## Question

Arsenic enters initially undoped silicon at 900 °C from a surface held at the active concentration $C_s$ = 10²⁰ cm⁻³ for 3600 s. The crystal is semi-infinite. The model takes an assumed intrinsic diffusivity $D_i$ = 5 × 10⁻¹⁷ cm²/s and an assumed intrinsic carrier concentration $n_i$ = 4 × 10¹⁸ cm⁻³. With $D=2D_iC/n_i$, the general statement to be examined is

$$\frac{C}{C_s}\approx 1-0.87\,Y-0.45\,Y^2,\qquad Y=\frac{x}{\sqrt{8D_iC_st/n_i}}$$

up to the front, and $C=0$ beyond it.

(a) Obtain $D$ and the equation for the profile. (b) Solve the smallest polynomial model that satisfies the dose balance and the first-moment balance. (c) Compare it with the general statement. (d) Give the front depth and dose.

## Solution

### (a) Diffusivity and scaled equation

Premises: all arsenic counted in $C$ is ionised, the layer is locally neutral, and transport runs through singly negative point defects in equilibrium. The flux is then

$$J=-D_i\frac{\partial}{\partial x}\left(\frac{Cn}{n_i}\right),$$

where $n$ is the electron concentration. For $C\gg n_i$, neutrality gives $n=C$, so

$$J=-\frac{2D_iC}{n_i}\frac{\partial C}{\partial x},\qquad D=\frac{2D_iC}{n_i}.$$

The factor 2 comes from differentiating $C^2$; it contains the built-in field.

Let $c=C/C_s$ and $D_s=2D_iC_s/n_i$. Then $Y=x/(2\sqrt{D_st})$, and conservation of arsenic becomes, with primes for $d/dY$,

$$(cc')'=-2Yc'.$$

The conditions are $c(0)=1$, and $c=0$ and $cc'=0$ at the front $Y_f$.

Integrating over $0<Y<Y_f$ gives the dose balance. Multiplying by $Y$ first gives the first-moment balance:

$$-c'(0)=2\int_0^{Y_f}c\,dY,\qquad \int_0^{Y_f}Yc\,dY=\frac18.$$

Both follow from the differential equation without further approximation.

### (b) Two-function model

Let $y=Y/Y_f$. A quadratic with the correct end values has one free shape parameter $a$:

$$c=1-ay-(1-a)y^2=(1-y)\,[1+(1-a)y].$$

The unknowns are $a$ and $Y_f$, and the two balances fix them. The integrals needed are

$$\int_0^1c\,dy=\frac{4-a}{6},\qquad \int_0^1yc\,dy=\frac{3-a}{12}.$$

Hence

$$a=\frac{Y_f^2(4-a)}{3},\qquad Y_f^2=\frac{3}{2(3-a)}.$$

Eliminating $Y_f$ gives

$$2a^2-7a+4=0,\qquad a=\frac{7-\sqrt{17}}{4}.$$

The other root exceeds 2. Its second factor vanishes at $y=1/(a-1)<1$, which makes $c$ negative before the front, so it is rejected.

The closed-form results are

$$Y_f^2=\frac{3(5-\sqrt{17})}{4},\qquad c=1-\frac{a}{Y_f}Y-\frac{1+\sqrt{17}}{12}Y^2.$$

Numerically, $c=1-0.887\,Y-0.427\,Y^2$.

Since $x_f=Y_f\sqrt{8D_iC_st/n_i}$, the front and the dose per area $Q$ are

$$x_f=\sqrt{6(5-\sqrt{17})}\,\sqrt{\frac{D_iC_st}{n_i}},\qquad Q=\frac{9+\sqrt{17}}{24}\,C_sx_f.$$

The two prefactors are 2.29 and 0.547.

### (c) Comparison with the general statement

To test both quadratics against the differential equation, expand its solution from the front. Put $s=1-Y/Y_f$ and $c=Y_f^2g(s)$. Then, with primes on $g$ for $d/ds$,

$$(gg')'=2(1-s)g',\qquad g=\sum_{k\ge1}g_ks^k.$$

Equating coefficients of $s^m$ gives, for $m\ge0$,

$$\frac{(m+1)(m+2)}2\sum_{i=1}^{m+1}g_ig_{m+2-i}=2\,[(m+1)g_{m+1}-mg_m].$$

The nonzero solution for $g_1$ is 2, and the next coefficients follow in turn:

$$g=2s-\frac{s^2}{2}+\frac{s^3}{36}+\frac{s^4}{288}+\dots$$

Truncation after $s^4$ and the surface condition $Y_f^2g(1)=1$ give $Y_f^2=32/49$. The front prefactor is therefore $\sqrt8\,Y_f=16/7$. Including the $s^5$ term changes $Y_f$ by a relative amount of 8.31 × 10⁻⁵.

For the general statement, the positive zero of its quadratic gives $Y_f$ = 0.810, and integration up to that zero gives its dose. The three descriptions compare as follows.

| Quantity | Two-function model | Series through $s^4$ | General statement |
|---|---:|---:|---:|
| $x_f/\sqrt{D_iC_st/n_i}$ | 2.29 | 2.29 | 2.29 |
| $Q/(C_sx_f)$ | 0.547 | 0.549 | 0.549 |
| $-c'(0)$ | 0.887 | 0.887 | 0.87 |
| $c$ at $Y=1/4$ | 0.752 | 0.753 | 0.754 |
| $c$ at $Y=1/2$ | 0.450 | 0.452 | 0.453 |
| $c$ at $Y=3/4$ | 0.0947 | 0.0923 | 0.0944 |

Front prefactors and dose fractions of both quadratics agree with the truncated series within one percent. At the three listed depths, both quadratics lie within one hundredth of $C_s$ of the series. The general statement is thus confirmed at this level:

$$x_f\approx 2.29\sqrt{\frac{D_iC_st}{n_i}},\qquad Q\approx 0.55\,C_sx_f.$$

The comparison of both quadratics with the truncated series is continued in the figure over the depths between the listed ones, as the difference in $c=C/C_s$ against $Y$, ending just short of the front. The two-function model lies below the series over most of the depth and above it near the front, whereas the general statement lies above it throughout the interior. Both differences are largest near the front, where they still remain below one hundredth.

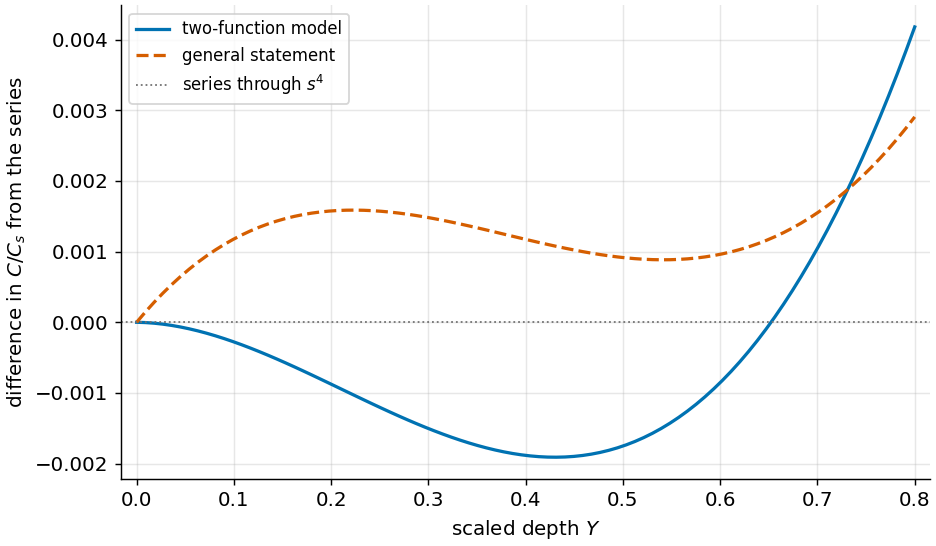

### (d) Numbers for the arsenic model

The surface diffusivity is $D_s=2D_iC_s/n_i$ = 2.50 × 10⁻¹⁵ cm²/s. The length that scales $Y$ is $2\sqrt{D_st}$ = 60 nm.

| Result | Two-function model | General statement |
|---|---:|---:|
| $x_f$ (nm) | 48.7 | 48.6 |
| $Q$ (cm⁻²) | 2.66 × 10¹⁴ | 2.67 × 10¹⁴ |

These values belong to the model with the assumed $D_i$ and $n_i$. At fixed $C_s$, both $x_f$ and $Q$ grow as $\sqrt t$: four times the time doubles them.

**Check of the premise $n=C$.** In the two-function profile, $C$ falls to $n_i$ at $x/x_f$ = 0.969. Neutrality without the high-concentration limit reads

$$n=\frac{C+\sqrt{C^2+4n_i^2}}2,\qquad D=\frac{D_i}{n_i}\frac{d(Cn)}{dC}.$$

At $C=n_i$ this diffusivity is 1.17 times $2D_iC/n_i$. The sharp front is therefore a consequence of the limit $n=C$, in which $D$ vanishes with $C$; the full neutrality relation gives $D\to D_i$ as $C\to0$.